# Inverse Edelstein length of Rashba and Dirac surface states

## Statement

A spin current injected into a two-dimensional electron system with spin–momentum locking drives a charge current in its plane. The inverse Edelstein length is the ratio $\lambda=j_c/J_s$ of the sheet charge current $j_c$ (in A/m) to the injected spin current density $J_s$ in charge units (in A/m²). Under the premises listed below, an isolated helical Dirac surface (D) and a Rashba interface (R) have

$$\lambda_D=v_F\tau,\qquad \lambda_R=\frac{\alpha\tau}{\hbar}.\tag{1}$$

Here $v_F$ is the Fermi speed, $\alpha$ the Rashba coefficient, and $\tau$ the lifetime of an interface state, limited by scattering and by exchange with the reservoir that supplies the spin.

The two formulas are not interchangeable. A Rashba interface has two Fermi contours, and they carry opposite currents. Applying the Dirac formula to it overestimates the length by the factor

$$\frac{v_F\tau}{\lambda_R}=\sqrt{1+\frac{E_F}{E_R}},\qquad E_R=\frac{m\alpha^2}{2\hbar^2},\tag{2}$$

where $m$ is the band mass and $E_F$ the Fermi energy measured from the band crossing. The factor is large for weak splitting, $E_R\ll E_F$.

## Model and conventions

Electrons of charge $-e$ move in the $xy$ plane with wave vector $\mathbf k=k(\cos\varphi,\sin\varphi)$. With the Pauli matrices $\sigma_i$, define the helicity operator

$$\hat h=\sigma_y\cos\varphi-\sigma_x\sin\varphi .$$

Its square is 1, so its eigenvalues are $\eta=\pm1$ and its projectors are $P_\eta=(1+\eta\hat h)/2$. A state of helicity $\eta$ has

$$\langle\sigma_y\rangle=\operatorname{tr}(P_\eta\sigma_y)=\eta\cos\varphi.\tag{3}$$

The two Hamiltonians are

$$H_D=\hbar v_Fk\,\hat h,\qquad H_R=\frac{\hbar^2k^2}{2m}+\alpha(k_y\sigma_x-k_x\sigma_y)=\frac{\hbar^2k^2}{2m}-\alpha k\,\hat h.\tag{4}$$

Take $m>0$ and $E_F>0$, and take $\alpha>0$ except where its sign is reversed explicitly. The Dirac surface then has one Fermi contour, with $\eta=+1$. The Rashba bands $\varepsilon_\eta=\hbar^2k^2/2m-\eta\alpha k$ reach $E_F$ at the radii

$$k_\eta=k_0+\eta k_R,\qquad k_R=\frac{m\alpha}{\hbar^2},\qquad k_0=\sqrt{\frac{2mE_F}{\hbar^2}+k_R^2}.\tag{5}$$

The outer contour, $\eta=+1$, has the helicity of the Dirac contour. On both Rashba contours the group velocity points radially outward and has the same magnitude:

$$v_F=\frac{\hbar k_\eta}{m}-\frac{\eta\alpha}{\hbar}=\frac{\hbar k_0}{m}=\sqrt{\frac{2E_F}{m}+\frac{\alpha^2}{\hbar^2}}.\tag{6}$$

The premises are these:

1. The interface is uniform, in a steady state at zero temperature, and free of in-plane electric fields. The response is linear.
2. An adjacent reservoir without in-plane drift has chemical potentials $E_F\pm\mu$ for $\sigma_y=\pm1$. It exchanges electrons with every interface state at the same rate $1/t_e$, conserving spin.
3. Spin-independent short-range defects scatter the interface electrons elastically, in the Born approximation, at a total rate $1/\tau_0$. Together with the exchange, this gives each state the lifetime $\tau=(1/\tau_0+1/t_e)^{-1}$.
4. The Fermi energy and the splitting of the two bands at each Fermi radius are large compared with the level width $\hbar/\tau$. The electrons are accordingly described by band occupations that obey a Boltzmann equation.

Let $S_\eta$ be the excess of $\sigma_y$ per unit area on contour $\eta$, and $j_\eta$ the sheet current along $x$ on that contour, so that $j_c=j_++j_-$. The spin current $J_s$ is $-e$ times the net rate per unit area at which $\sigma_y$ enters the interface, backflow included. It equals $-2e/\hbar$ times the incoming flux of spin angular momentum. These definitions and Eq. (4) fix the signs in Eq. (1).

## A wrong attempt

**The following argument is wrong, and so is its result.** It treats the Rashba interface as two copies of a Dirac surface.

On each Rashba contour the spin is locked at right angles to the momentum, as on a Dirac cone. By Eq. (6) the two contours share one speed:

$$v_+=v_-=v_F.\tag{W1}$$

In the steady state the injected spin balances the spin lost by relaxation:

$$J_s=-e\,\frac{S_++S_-}{\tau}.\tag{W2}$$

On a Dirac surface the velocity operator is $\hbar^{-1}\partial H_D/\partial k_x=v_F\sigma_y$, so a spin density $S$ carries the current $-ev_FS$. The attempt takes this relation over for each Rashba contour:

$$j_\eta=-e\,v_FS_\eta\qquad\text{(wrong)}.\tag{W3}$$

Adding the two currents and dividing by (W2) gives

$$\lambda_{\rm wrong}=v_F\tau=\tau\sqrt{\frac{2E_F}{m}+\frac{\alpha^2}{\hbar^2}}\qquad\text{(wrong)}.\tag{W4}$$

## The symptom

The result (W4) is even in $\alpha$, whereas symmetry requires an odd function. Rotate all spins by $\pi$ about the $z$ axis and leave the orbital motion alone. This reverses $\sigma_x$ and $\sigma_y$, so that

$$\sigma_zH_R(\alpha)\,\sigma_z=H_R(-\alpha).$$

The rotation leaves the scattering, the exchange rate with the reservoir and the charge current unchanged. It reverses $\mu$ and $J_s$. Therefore

$$\lambda(-\alpha)=-\lambda(\alpha).\tag{7}$$

A nonzero even function cannot satisfy Eq. (7).

Attaching the sign of $\alpha$ to (W4) by hand does not repair it. Let $\alpha$ tend to zero while $\tau_0$ and $t_e$ grow so that premise 4 stays satisfied. The two contours then merge, with equal velocities and opposite spins at each $\mathbf k$. Spin injection fills one state as much as it empties its partner, so the current per unit spin density, which is proportional to $\lambda/\tau$, must vanish. The attempt instead gives $|\lambda|/\tau\to\sqrt{2E_F/m}$. It predicts conversion at the full Fermi speed as the spin–orbit coupling is switched off.

## The faulty line

Lines (W1) and (W2) are correct. The fault is in (W3), which drops the helicity.

A state at angle $\varphi$ has $v_x=v_F\cos\varphi$ on either contour, but its spin is $\langle\sigma_y\rangle=\eta\cos\varphi$. Hence $v_x=\eta v_F\langle\sigma_y\rangle$. An excess of positive $\sigma_y$ occupies states moving toward $+x$ on the outer contour and states moving toward $-x$ on the inner one. The line must read

$$j_\eta=-e\,\eta\,v_FS_\eta.\tag{8}$$

The spin densities of the two contours add, while their currents subtract. The Dirac relation is the case $\eta=+1$ of Eq. (8).

## Mended derivation

**Densities of states.** Contour $\eta$ has the density of states per unit area

$$N_\eta=\int\frac{d^2k}{(2\pi)^2}\,\delta(\varepsilon_\eta-E_F)=\frac{k_\eta}{2\pi\hbar v_F}.\tag{9}$$

Define the weights $w_\eta=N_\eta/(N_++N_-)$. The Dirac surface is included in what follows by setting $w_+=1$ and $w_-=0$. Write the change of occupation as $\delta f=u_\eta(\varphi)\,\delta(\varepsilon_\eta-E_F)$, where $u_\eta$ is a local shift of the Fermi level.

**Relaxation time.** By Fermi's golden rule, the scattering rate from $(\eta,\varphi)$ to $(\eta',\varphi')$ is proportional to $N_{\eta'}$ and to the spinor overlap

$$\operatorname{tr}\left[P_\eta(\varphi)P_{\eta'}(\varphi')\right]=\tfrac12\left[1+\eta\eta'\cos(\varphi-\varphi')\right].$$

The square bracket on the right averages to 1 over $\varphi'$, so all states have the same total rate $1/\tau_0$. The collision term is

$$C[u]=-\frac1{\tau_0}\sum_{\eta'}w_{\eta'}\int_0^{2\pi}\frac{d\varphi'}{2\pi}\left[1+\eta\eta'\cos(\varphi-\varphi')\right]\left[u_\eta(\varphi)-u_{\eta'}(\varphi')\right].\tag{10}$$

Insert $u_\eta=\eta\cos\varphi$. For either $\eta'$, the angular average of the term with $u_\eta(\varphi)$ is $\eta\cos\varphi$, and that of the term with $u_{\eta'}(\varphi')$ is $\tfrac12\eta\cos\varphi$. The weights sum to 1, so $C[u]=-u/(2\tau_0)$. Scattering therefore relaxes this distribution with the single time $2\tau_0$, on both Rashba contours and on the Dirac contour.

**Injection.** An interface state couples to the two spin populations of the reservoir with probabilities $(1\pm\langle\sigma_y\rangle)/2$. It sees the mean shift of chemical potential $\mu\langle\sigma_y\rangle=\mu\eta\cos\varphi$. The steady Boltzmann equation is

$$\frac{\mu\eta\cos\varphi-u_\eta}{t_e}+C[u]=0.\tag{11}$$

The source has the angular form just examined, so the solution is

$$u_\eta=u_0\,\eta\cos\varphi,\qquad u_0=\frac{2\mu\tau_0}{2\tau_0+t_e}.\tag{12}$$

**Spin density and current.** Since $\cos^2\varphi$ averages to $1/2$,

$$S_\eta=N_\eta\int_0^{2\pi}\frac{d\varphi}{2\pi}\,\eta\cos\varphi\;u_\eta=\tfrac12N_\eta u_0,$$

$$j_\eta=-eN_\eta\int_0^{2\pi}\frac{d\varphi}{2\pi}\,v_F\cos\varphi\;u_\eta=-\tfrac12\,e\,\eta\,v_FN_\eta u_0,$$

in agreement with Eq. (8). The net inflow into a state from the reservoir population with $\sigma_y=\pm1$ is $(1\pm\langle\sigma_y\rangle)(\pm\mu-u_\eta)/(2t_e)$. The sum of these two inflows is the first term of Eq. (11). Since the exchange conserves spin, their difference, $(\mu-\langle\sigma_y\rangle u_\eta)/t_e$, is the inflow of $\sigma_y$. Averaging it over $\varphi$, summing over both contours and eliminating $\mu$ with Eq. (12) gives

$$J_s=-e\,(N_++N_-)\,\frac{\mu-u_0/2}{t_e}=-e\,\frac{(N_++N_-)\,u_0}{2}\left(\frac1{\tau_0}+\frac1{t_e}\right),\tag{13}$$

which is (W2). The amplitude $u_0$, and with it $\mu$, cancels from the ratio of the currents:

$$j_\eta=\eta\,w_\eta\,v_F\tau\,J_s,\qquad \lambda=v_F\tau\,(w_+-w_-).\tag{14}$$

**The two cases.** For the Dirac surface $w_+-w_-=1$, so $\lambda_D=v_F\tau$. For the Rashba interface, Eqs. (5) and (9) give

$$w_+-w_-=\frac{k_+-k_-}{k_++k_-}=\frac{k_R}{k_0},$$

and with Eq. (6)

$$\lambda_R=\frac{\hbar k_0}{m}\,\tau\,\frac{k_R}{k_0}=\frac{\alpha\tau}{\hbar}.$$

This proves Eq. (1). No expansion in $k_R/k_0$ was made, so the result holds for any $E_F>0$ that satisfies the premises. It is odd in $\alpha$, as Eq. (7) demands, and $\lambda_R/\tau$ vanishes with $\alpha$.

The wrong attempt amounts to replacing $w_+-w_-$ by $w_++w_-=1$. Its result is too large by $k_0/k_R$. Since $E_R=\hbar^2k_R^2/2m$, Eq. (5) gives $k_0^2/k_R^2=1+E_F/E_R$, which proves Eq. (2).

## Size of the error for a model Ag/Bi interface

Represent the Ag/Bi interface by one Rashba band pair, with the Ag layer as the reservoir. The assumed parameters are a band mass of 0.5 free-electron masses, $\alpha$ = 0.5 eV Å, $E_F$ = 1 eV, $\tau$ = 50 fs and $t_e$ = 500 fs. These times correspond to $\tau_0$ = 55.6 fs. All results below belong to this model and are not measured properties of Ag/Bi.

The Fermi radii are $k_+$ = 3.97 nm⁻¹ and $k_-$ = 3.31 nm⁻¹, the Fermi speed is 842 km/s, and $E_R$ = 8.20 meV. The smaller of the two band splittings, $2\alpha k_-$, is 331 meV. It and $E_F$ both exceed ten times the level width of 13.2 meV, in keeping with premise 4.

Let the injected spin current be $J_s$ = 10⁹ A/m². By Eqs. (12) and (13) this requires $|\mu|$ = 1.64 meV, less than one percent of $E_F$. Equation (14) and the wrong attempt then give:

| Quantity | Wrong attempt | Mended derivation |
|---|---|---|
| Outer contour, $j_+$ (A/m) | 23.0 | 23.0 |
| Inner contour, $j_-$ (A/m) | 19.2 | −19.2 |
| Total, $j_c$ (A/m) | 42.1 | 3.80 |
| Length $\lambda$ (nm) | 42.1 | 3.80 |

The inner contour cancels the fraction $k_-/k_+$ of the outer contour's current, here 83.5 %. The attempt adds that current instead of subtracting it and overestimates the length by a factor of 11.1. Conversely, reading the correct length of this model as $v_F\tau$ would yield a relaxation time of 4.51 fs in place of 50 fs.

The dependence on the coupling follows from two further assumed values of $\alpha$, with the other parameters unchanged:

| $\alpha$ (eV Å) | Wrong $v_F\tau$ (nm) | Correct $\alpha\tau/\hbar$ (nm) | Error factor |
|---|---|---|---|
| 0.5 | 42.1 | 3.80 | 11.1 |
| 1 | 42.6 | 7.60 | 5.61 |
| 2 | 44.6 | 15.2 | 2.94 |

Over this range the correct length grows fourfold, while the wrong one changes by 5.9 %. The error factor is largest at the weakest splitting, where the two contours cancel most nearly.

The symmetry requirement of Eq. (7) separates the two results when they are plotted for both signs of $\alpha$, at a fixed band mass of 0.5 free-electron masses, $E_F$ = 1 eV and $\tau$ = 50 fs. The correct length $\alpha\tau/\hbar$ is odd and passes through zero, whereas the wrong length $v_F\tau$ is even and never falls below 41.9 nm. Very close to $\alpha=0$ the curves only continue the formulas, since premise 4 fails there at this fixed $\tau$.

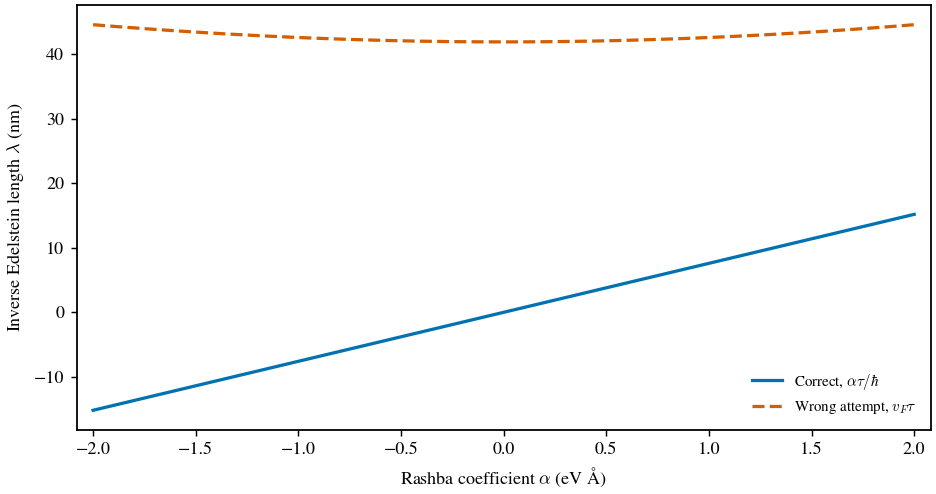

